# Maximum delivery of hydrogen atoms from a remote plasma

## Question

A remote plasma dissociates a small fraction of a hydrogen stream. A tube of radius $R$ and length $L$ carries the gas to a chamber in which a silicon film grows. Atoms enter the tube at the rate $J_0$, the source strength, and leave it at the rate $J$, the delivery. Both are counted in atoms per second. The premises are these.

1. The flow is steady plug flow: the velocity $u$ and the atom density $n$ are uniform over a cross-section, and diffusion along the tube is omitted.
2. The gas is ideal, with uniform pressure $p$ and temperature $T$. The atoms are dilute, so the total density $N=p/k_BT$ and the total throughput $\Phi$ (particles per second) are taken as constant along the tube.
3. No atoms are made in the tube. Atoms of mass $m$ strike the wall with the flux $n\bar v/4$, where $\bar v=\sqrt{8k_BT/\pi m}$, and a striking atom is lost with probability $\gamma$.
4. The reaction H + H + M → H₂ + M, with M any gas particle, occurs $kn^2N$ times per unit volume and time.
5. The parameters $\gamma$ and $k$ do not depend on $n$, $p$ or $T$.

The table defines the reference state. Two of its entries are assumed, and all numerical results are those of this model tube.

| Quantity | Value |
|---|---|
| Radius $R$ | 1 cm |
| Length $L$ | 50 cm |
| Pressure $p$ | 2000 Pa |
| Temperature $T$ | 300 K |
| Throughput $\Phi$ | 10²¹ s$^{-1}$ |
| Source strength $J_0$ | 10¹⁹ s$^{-1}$ |
| Atomic mass $m$ | 1.008 amu |
| Wall loss probability $\gamma$ (assumed) | 10⁻⁴ |
| Rate coefficient $k$ (assumed) | 10⁻³² cm$^6$ s$^{-1}$ |

**(a)** Find the outlet density and the delivery. Show that each has a ceiling that is independent of the source, and evaluate the reference state.

**(b)** Derive a rule for the response of the delivery and of its ceiling to a change of one parameter.

In (c) to (i), predict the sign and size of the effect by reasoning, then calculate it. Each change starts from the reference state, and table entries that are not named stay fixed.

**(c)** The source is made five times as strong.

**(d)** The wall loss probability is doubled, or else reduced to zero.

**(e)** The length is halved.

**(f)** The throughput is doubled. Treat the outlet density as well.

**(g)** The pressure is halved.

**(h)** The radius is halved. Repeat with the velocity held fixed in place of the throughput.

**(i)** The temperature is raised to 400 K. What simultaneous rise of $\gamma$ would cancel the effect on the ceiling?

**(j)** The film takes up 3 × 10¹⁶ silicon atoms per second, and it is assumed to need 100 hydrogen atoms at the tube outlet for each of them. Which changes can meet this demand?

## Solution

### (a) The ceiling

A slice of the tube has wall area $2\pi R\,dz$ and volume $\pi R^2dz$, so the wall removes $(\gamma n\bar v/4)(2/R)$ atoms per unit volume and time. Each volume reaction removes two atoms. The velocity is $u=\Phi/(\pi R^2N)$. The wall loss rate $a$, the recombination coefficient $b$ and the transit time $t=L/u$ are therefore

$$a=\frac{\gamma\bar v}{2R},\qquad b=2kN,\qquad t=\frac{\pi R^2LN}{\Phi}.\tag{1}$$

In a slice that entered the tube a time $\tau$ ago,

$$\frac{dn}{d\tau}=-an-bn^2 .$$

The substitution $w=1/n$ gives the linear equation $dw/d\tau=aw+b$, with the solution $w=(w_0+b/a)e^{a\tau}-b/a$. For the inlet density $n_0=1/w_0$, the outlet density obeys

$$\frac1n=\frac{e^{at}}{n_0}+\frac ba\left(e^{at}-1\right),\tag{2}$$

or

$$n=\frac{n_0e^{-at}}{1+(bn_0/a)\left(1-e^{-at}\right)} .$$

The first term on the right of (2) is positive and falls towards zero as $n_0$ grows. The second does not contain $n_0$. For every source that satisfies the premises, therefore,

$$n<n_{\max}=\frac{a}{b\left(e^{at}-1\right)} .\tag{3}$$

The volume flow is $\Phi/N$, so $J=n\Phi/N$ and $J_0=n_0\Phi/N$. With $x=at$, multiplying (2) by $N/\Phi$ gives

$$\frac1J=\frac1{J_w}+\frac1{J_{\max}},\qquad J_w=J_0e^{-x},\qquad J_{\max}=J_vf(x),\tag{4}$$

where

$$f(x)=\frac{x}{e^x-1},\qquad J_v=\frac{\Phi}{Nbt} .$$

Here $J_w$ is the delivery with wall loss alone, and $J_{\max}$ is the ceiling of the delivery. Since $f\to1$ as $x\to0$, $J_v$ is the ceiling with volume loss alone. Inserting (1) and $N=p/k_BT$ gives

$$x=\frac{\pi\gamma\bar vRLN}{2\Phi}\propto\frac{\gamma RLp}{\Phi\,T^{1/2}},\qquad J_v=\frac{\Phi^2}{2\pi kN^3R^2L}\propto\frac{\Phi^2T^3}{p^3R^2L}.\tag{5}$$

Define the saturation $s=J/J_{\max}$. By (4), $1-s=J/J_w$ and $0<s<1$. A weak source means $s\to0$, and a strong source means $s\to1$.

The reference state has the following values.

| Quantity | Value |
|---|---|
| Gas density $N$ | 4.83 × 10¹⁷ cm$^{-3}$ |
| Inlet atom fraction $n_0/N$ | 1 % |
| Mean speed $\bar v$ | 2510 m s$^{-1}$ |
| Velocity $u$ | 6.59 m s$^{-1}$ |
| Transit time $t$ | 75.8 ms |
| Wall loss rate $a$ | 12.6 s$^{-1}$ |
| Coefficient $b$ | 9.66 × 10⁻¹⁵ cm$^3$ s$^{-1}$ |
| $x=at$ | 0.952 |
| $f(x)$ | 0.598 |
| Outlet density $n$ | 5.68 × 10¹⁴ cm$^{-3}$ |
| Ceiling $n_{\max}$ | 8.17 × 10¹⁴ cm$^{-3}$ |
| $J_w$ | 3.86 × 10¹⁸ s$^{-1}$ |
| $J_v$ | 2.83 × 10¹⁸ s$^{-1}$ |
| Ceiling $J_{\max}$ | 1.69 × 10¹⁸ s$^{-1}$ |
| Delivery $J$ | 1.18 × 10¹⁸ s$^{-1}$ |
| Saturation $s$ | 0.695 |

### (b) The rule of response

**Finite changes.** A prime marks a value after the change, and unprimed symbols refer to the reference state. The two terms of (4) respond with the factors

$$r_w=\frac{J_w'}{J_w}=\frac{J_0'}{J_0}\,e^{x-x'},\qquad r_{\max}=\frac{J_{\max}'}{J_{\max}}=\frac{J_v'}{J_v}\,\frac{f(x')}{f(x)} .$$

Write (4) for the changed state and multiply it by $J$. The factor $r=J'/J$ then follows from

$$\frac1r=\frac{1-s}{r_w}+\frac{s}{r_{\max}} .\tag{6}$$

Thus $r$ is a weighted harmonic mean and lies between $r_w$ and $r_{\max}$. It tends to $r_w$ for a weak source and to $r_{\max}$ for a strong one. For halving and doubling $x$, the identity $e^{2y}-1=(e^y-1)(e^y+1)$ gives

$$\frac{f(x/2)}{f(x)}=\frac{e^{x/2}+1}{2},\qquad\frac{f(2x)}{f(x)}=\frac{2}{e^x+1} .\tag{7}$$

**Small changes.** Define

$$g=-\frac{d\ln f}{d\ln x}=\frac{x}{1-e^{-x}}-1=x+f(x)-1 .$$

For $x>0$, the inequality $1-e^{-x}<x$ gives $g>0$, so $f$ decreases with $x$. The inequality $e^x-1>x$ gives $f<1$ and hence $g<x$. In the reference state $g$ = 0.550.

Let a parameter $q$ enter (5) as $x\propto q^\mu$ and $J_v\propto q^\nu$. Differentiating (4) gives $d\ln J=(1-s)\,d\ln J_w+s\,d\ln J_{\max}$. At fixed $J_0$ the sensitivities are

$$S_{\max}=\frac{d\ln J_{\max}}{d\ln q}=\nu-\mu g,\qquad S=\frac{d\ln J}{d\ln q}=sS_{\max}-(1-s)\mu x .\tag{8}$$

To first order, each is the percentage change caused by a rise of $q$ by one percent.

| Parameter $q$ | $\mu$ | $\nu$ | $S_{\max}$ | $S$ |
|---|---|---|---|---|
| $\gamma$ | 1 | 0 | −0.550 | −0.673 |
| $L$ | 1 | −1 | −1.55 | −1.37 |
| $\Phi$ | −1 | 2 | +2.55 | +2.06 |
| $p$ | 1 | −3 | −3.55 | −2.76 |
| $R$ at fixed $\Phi$ | 1 | −2 | −2.55 | −2.06 |
| $R$ at fixed $u$ ($\Phi\propto R^2$) | −1 | 2 | +2.55 | +2.06 |
| $T$ | −1/2 | 3 | +3.28 | +2.42 |

In every row $\nu$ is zero or opposite in sign to $\mu$. Both sensitivities therefore have the sign of $-\mu$, whatever the saturation: each of these changes raises the delivery if it lowers $x$.

### (c) Source five times as strong

**Reasoning.** The source does not appear in $J_{\max}$, so the ceiling stays where it is. The delivery rises, but less than in proportion, because the volume loss rate per atom, $bn$, rises with the density. Since $J$ already stands at the fraction $s$ of the ceiling, no increase of the source can gain more than the factor $1/s$ = 1.44.

**Calculation.** With $r_w=5$ and $r_{\max}=1$, equation (6) gives

$$r=\frac{1}{s+(1-s)/5},$$

which is 1.32. The share of the atoms that survive the tube falls from 11.8 % to 3.11 %. For a small change the sensitivity is $d\ln J/d\ln J_0=1-s$ = 0.305.

### (d) Wall loss probability doubled or removed

**Reasoning.** Doubling $\gamma$ doubles $a$ and $x$ and leaves $J_v$ unchanged, so the delivery and the ceiling both fall. Atoms lost at the wall are no longer available for volume recombination, and the smaller volume loss offsets part of the larger wall loss. The ceiling should therefore fall by a smaller factor than $J_w$, as the inequality $g<x$ confirms.

**Calculation.** With $x'=2x$, equation (7) gives

$$r_w=e^{-x},\qquad r_{\max}=\frac{2}{e^x+1} .$$

The values are $r_w$ = 0.386 and $r_{\max}$ = 0.557, and (6) gives $r$ = 0.491.

For $\gamma\to0$ the factors are $r_w=e^x$ = 2.59 and $r_{\max}=1/f(x)$ = 1.67, so $r$ = 1.87. The delivery decreases with $\gamma$ throughout, so this is the largest gain that a change of wall can give. The density ceiling remains finite: (3) tends to $1/(bt)$, the value set by volume recombination.

### (e) Length halved

**Reasoning.** The coefficients $a$ and $b$ are unchanged, and both losses act for half the time. Then $J_v$ doubles, and $f$ rises because $x$ is halved. The ceiling must more than double. The delivery must rise by a factor between $e^{x/2}$ and that of the ceiling.

**Calculation.** With $x'=x/2$ and $J_v'=2J_v$,

$$r_w=e^{x/2},\qquad r_{\max}=e^{x/2}+1 .$$

The values are $r_w$ = 1.61 and $r_{\max}$ = 2.61, which give $r$ = 2.19. In the reference state, halving the length thus gains more than removing the wall loss altogether.

### (f) Throughput doubled

**Reasoning.** At fixed pressure the velocity doubles and the transit time is halved. The density ceiling (3) therefore responds as in (e). In addition, twice the volume leaves the tube each second, so the ceiling of the delivery rises by twice the factor in (e), which is more than 4. The outlet density is subject to two opposing effects: the atoms have less time to be lost, but the fixed source is diluted in twice as much gas.

**Calculation.** With $x'=x/2$ and $J_v'=4J_v$,

$$r_w=e^{x/2},\qquad r_{\max}=2\left(e^{x/2}+1\right).$$

Hence $r_{\max}$ = 5.22 and $r$ = 3.10.

Since $n=JN/\Phi$, the outlet density changes by the factor $r/2$ = 1.55, which is a rise. For a weak source the factor would be $e^{x/2}/2$ = 0.805, which is a fall. Setting $r=2$ in (6) locates the change of sign at the saturation

$$s^*=\frac{1/r_w-1/2}{1/r_w-1/r_{\max}} ,$$

which is 0.282. Doubling the throughput of this tube raises the outlet density if $s>s^*$ and lowers it if $s<s^*$, while the delivery rises in both cases.

### (g) Pressure halved

**Reasoning.** Halving $p$ halves $N$, which acts on $J_v=\Phi/(Nbt)$ in three ways. There are half as many third bodies, so $b$ is halved. The gas moves twice as fast, so $t$ is halved. The volume flow $\Phi/N$ doubles. The wall rate $a$ does not depend on pressure, so $x$ is halved as well. The ceiling must rise more than eightfold. The delivery cannot follow it that far: dropping the last term of (6) gives the bound $r<r_w/(1-s)$ = 5.28.

**Calculation.** With $x'=x/2$ and $J_v'=8J_v$,

$$r_w=e^{x/2},\qquad r_{\max}=4\left(e^{x/2}+1\right).$$

Hence $r_{\max}$ = 10.4 and $r$ = 3.91. The saturation falls to $s'=sr/r_{\max}$ = 0.260. The sensitivity to the source therefore rises from 0.305 to $1-s'$ = 0.740, so a small relative increase of the source is more effective at the lower pressure.

### (h) Radius halved

**Reasoning.** The ratio of wall area to volume doubles, and with it $a$. At fixed throughput, however, the gas passes through a quarter of the cross-section, and $t$ falls to a quarter. The product $x=at$ is halved, and $J_v$ rises fourfold. The narrower tube delivers more atoms, with a ceiling more than four times as high.

At fixed velocity the transit time is unchanged, so $x$ doubles. The throughput, and with it the volume flow, falls to a quarter. The ceiling must then drop to less than a quarter, and the response has the opposite sign.

**Calculation.** At fixed $\Phi$, $x'=x/2$ and $J_v'=4J_v$, as in (f). Hence $r_{\max}$ = 5.22 and $r$ = 3.10. The volume flow is unchanged here, so the outlet density rises by the same factor $r$.

At fixed $u$, $x'=2x$ and $J_v'=J_v/4$, so

$$r_w=e^{-x},\qquad r_{\max}=\frac{1}{2\left(e^x+1\right)} .$$

Hence $r_{\max}$ = 0.139 and $r$ = 0.173.

### (i) Temperature raised

**Reasoning.** Let $\theta=T'/T$. The atoms reach the wall faster, so $a$ rises as $\theta^{1/2}$. At fixed pressure the gas density falls as $1/\theta$, and so do $t$ and $b$, while the volume flow rises as $\theta$. The shorter transit outweighs the faster wall loss, and $x$ falls. The ceiling must rise by more than $\theta^3$ = 2.37.

**Calculation.** With $x'=x\theta^{-1/2}$ = 0.824,

$$r_w=e^{x-x'},\qquad r_{\max}=\theta^3\,\frac{f(x')}{f(x)} .$$

The values are $r_w$ = 1.14 and $r_{\max}$ = 2.55, which give $r$ = 1.85.

If $\gamma$ is also multiplied by a factor $\kappa$, the ceiling returns to its reference value when

$$\theta^3f\!\left(\kappa x\theta^{-1/2}\right)=f(x).$$

The left side decreases with $\kappa$ and tends to zero, so there is one root, $\kappa$ = 2.82. Heating raises the ceiling if $\gamma$ grows by less than this factor and lowers it if $\gamma$ grows by more.

### (j) The demand of the film

The required delivery is the product of the silicon uptake and the number of hydrogen atoms per silicon atom, $J_{\rm req}$ = 3.00 × 10¹⁸ s$^{-1}$. The results to be compared with it are these.

| Change | $r_{\max}$ | $r$ | $J_{\max}'$ (s$^{-1}$) | $J'$ (s$^{-1}$) |
|---|---|---|---|---|
| None | 1 | 1 | 1.69 × 10¹⁸ | 1.18 × 10¹⁸ |
| Source fivefold | 1 | 1.32 | 1.69 × 10¹⁸ | 1.56 × 10¹⁸ |
| $\gamma$ doubled | 0.557 | 0.491 | 9.42 × 10¹⁷ | 5.77 × 10¹⁷ |
| $\gamma$ zero | 1.67 | 1.87 | 2.83 × 10¹⁸ | 2.20 × 10¹⁸ |
| $L$ halved | 2.61 | 2.19 | 4.42 × 10¹⁸ | 2.58 × 10¹⁸ |
| $\Phi$ doubled, or $R$ halved at fixed $\Phi$ | 5.22 | 3.10 | 8.83 × 10¹⁸ | 3.65 × 10¹⁸ |
| $p$ halved | 10.4 | 3.91 | 1.77 × 10¹⁹ | 4.60 × 10¹⁸ |
| $R$ halved at fixed $u$ | 0.139 | 0.173 | 2.36 × 10¹⁷ | 2.03 × 10¹⁷ |
| $T$ raised | 2.55 | 1.85 | 4.31 × 10¹⁸ | 2.17 × 10¹⁸ |

Solving (4) for the source that gives the required delivery in a changed state yields

$$J_{0,\rm req}=\frac{e^{x'}}{1/J_{\rm req}-1/J_{\max}'} ,\tag{9}$$

which is positive and finite if and only if $J_{\max}'>J_{\rm req}$. The changes fall into three groups.

- **The demand is met with the reference source** by doubling the throughput, by halving the pressure, or by halving the radius at fixed throughput.
- **The demand is met with a stronger source** after halving the length or raising the temperature, since the ceiling then exceeds the demand while the delivery falls short. Equation (9) requires 1.51 × 10¹⁹ s$^{-1}$ for the shorter tube and 2.25 × 10¹⁹ s$^{-1}$ for the hotter one.
- **No source meets the demand** in the reference tube or in the narrower tube at fixed velocity. No change of the wall alone helps either, because even $J_v$ is below $J_{\rm req}$.

With the other reference values kept, the condition $J_{\max}>J_{\rm req}$ can be solved for the length by putting $t=L/u$ in (3):

$$L<\frac ua\,\ln\!\left(1+\frac{a\Phi}{bNJ_{\rm req}}\right).$$

The right side is 33.6 cm, and a longer model tube cannot supply the film at any source strength.

How far can a stronger source go towards meeting the demand? The plot shows the delivery (4) against $J_0$ for the reference tube and for four single changes, with all other table entries fixed, and each curve bends over towards its own ceiling. With the pressure halved or the throughput doubled, the delivery already exceeds $J_{\rm req}$ at the reference source; the tube of half the length reaches it at $J_0$ = 1.51 × 10¹⁹ s$^{-1}$, while the reference tube stays below it even with $\gamma=0$.

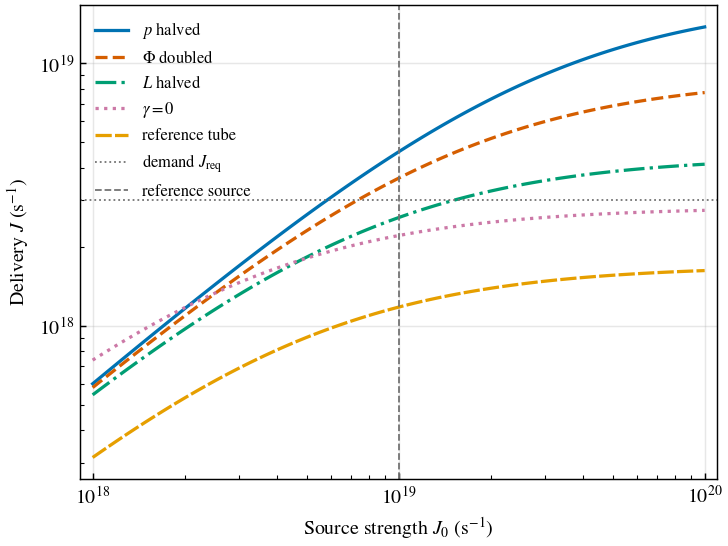

